# Why does the GW error vanish in the atomic limit?

A Hubbard dimer holds one spin-up electron, so its exact removal energy is $-t$. One-shot GW from Hartree-Fock, with a spin-independent repulsion, spuriously lowers this level by coupling it to a state $2t+\Omega$ above, where $\Omega$ is the electron's excitation energy. The solid curves show this error for two choices of screening.

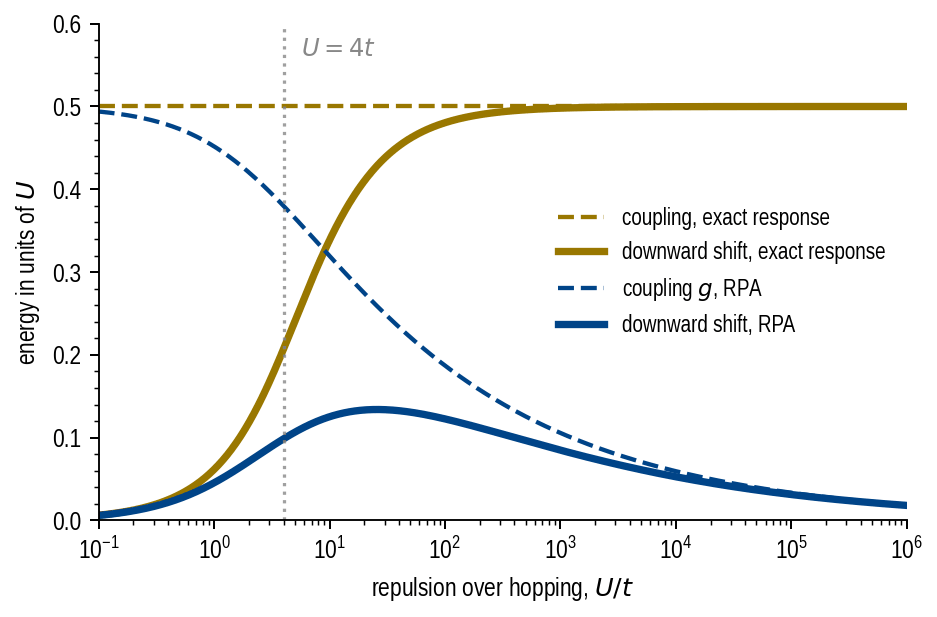

At fixed $U$, why does the solid blue error vanish as $t\to0$?

**A.** The level separation outgrows the coupling.  
**B.** RPA self-repulsion stiffens the electron, quenching the coupling.  
**C.** Suppressed hopping alone removes the screening.  
**D.** Exchange cancels the self-screening.

**Answer: B.** In RPA, the electron's induced density repels the electron itself, raising $\Omega$ from $2t$ to $\sqrt{4t^2+2tU}$. Since $g/U=\sqrt{t/(2\Omega)}$, the coupling dies, and the shift cannot exceed it.

- **A fails:** at $U/t=10^4$, the separation is only about $0.014U$. Compare that with the dashed blue curve there. A dominant separation would hold the solid curve far below the dashed one; instead they merge.
- **C fails:** the olive calculation has the same hopping. Follow its solid curve to the right edge.
- **D fails:** neither calculation includes the cancelling exchange process. With it, the olive error would vanish too, at every $U/t$.